**Problem: localised orbitals of a regular H₆ ring**

Six H atoms form a regular hexagon of assumed side d = 1.0 Å. Atom j = 0,…,5 sits at angle θⱼ = πj/3 on a circle of radius R = d and carries one real, orthonormalised 1s function. In this model the position operator is diagonal in these functions, with the atomic positions as its elements. Six electrons doubly occupy the ring orbitals with angular factors 1, cos θⱼ and sin θⱼ.

Let φₘ(j), m = 0, 1, 2, be real orthonormal combinations of these three orbitals, with populations Qₘⱼ = φₘ(j)². Define Lₚ = ΣₘΣⱼ Qₘⱼᵖ.

(a) Find the maximum of the Pipek–Mezey functional L₂ and all orbital sets that reach it.
(b) How far does an orbital centroid move between an atom-centred and a neighbouring bond-centred set?
(c) Which of the sets found in (a) maximise L₄?

**Solution**

(a) A normalised occupied orbital has the form

φ(j) = [c + √2 s cos(θⱼ − b)]/√6, with c² + s² = 1.

The sum Σⱼ exp(iqθⱼ) vanishes unless the integer q is a multiple of 6. The fourth power of φ contains harmonics up to |q| = 4, so only its constant part survives:

Σⱼ φ⁴ = (c⁴ + 6c²s² + 3s⁴/2)/6 = (3/2 + 3t − 7t²/2)/6, where t = c².

The three orbitals span the normalised uniform orbital, so Σₘ tₘ = 1 and

L₂ = (15/2 − (7/2) Σₘ tₘ²)/6.

Under this constraint Σₘ tₘ² is smallest, 1/3, when every tₘ = 1/3. Hence L₂ has the maximum 19/18 = 1.06, or 19/54 per orbital.

With the sign of each orbital chosen so that c > 0, the maximising orbitals are [1 + 2 cos(θⱼ − bₘ)]/√18. Two of them overlap by [1 + 2 cos(bₘ − bₘ′)]/3, which vanishes when the angles differ by 2π/3. Up to signs and numbering, therefore,

φₘ(j) = [1 + 2 cos(θⱼ − a − 2πm/3)]/√18.

The angle a remains free: the maximum is continuously degenerate.

(b) The centroid is Σⱼ Qₘⱼ **R**ⱼ. Its component along the direction a + 2πm/3 is, with x = θⱼ − a − 2πm/3,

(R/18) Σⱼ (1 + 2 cos x)² cos x = (R/18)(12) = 2R/3.

The perpendicular component vanishes. Each centroid thus lies 0.667 Å from the ring centre. It points at an atom for a = 0 and at a bond midpoint for a = π/6. The chord between these two positions is

Δ = 2(2R/3) sin(π/12) = 0.345 Å.

L₂ is unchanged by this displacement.

(c) L₄ contains (1 + 2 cos x)⁸, whose harmonics reach |q| = 8, so those with q = ±6 also survive. Writing 2 cos x = exp(ix) + exp(−ix) and counting terms gives

L₄ = (A + B cos 6a)/18³,
A = Σₖ 8!/[(k!)²(8 − 2k)!] = 1107, k = 0,…,4,
B = 2[8!/(6! 2!) + 8!/7!] = 72.

Thus L₄ = 0.2022 at a = 0 and 0.1775 at a = π/6. Since B > 0, the maxima lie at a = 0, π/3, 2π/3, …. The fourth power selects the atom-centred orbitals, in two distinct sets: one on atoms 0, 2, 4 and one on atoms 1, 3, 5.

The angle a runs from 0 to 2π/3 in the figure, which shows L₂ and L₄ for the orbital sets φₘ of (a), each divided by its value at a = 0. L₂ stays flat, whereas L₄ peaks at every atom-centred set and drops to 0.878 of its maximum at the bond-centred sets in between.

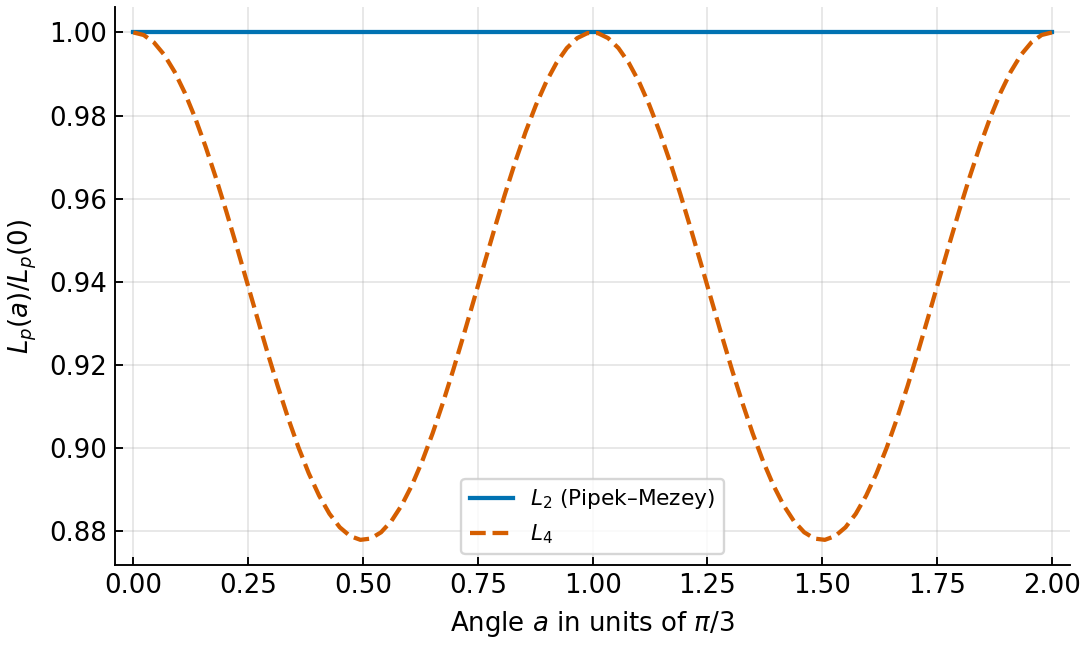

**Extension.** Let a ring of N = 4n + 2 such sites have its harmonics |k| ≤ n doubly occupied. The orbitals φₘ ∝ Σₖ exp[ik(θⱼ − a − 2πm/(2n + 1))], with θⱼ = 2πj/N, have fourth powers with harmonics up to 4n < N. Their L₂ is therefore independent of a.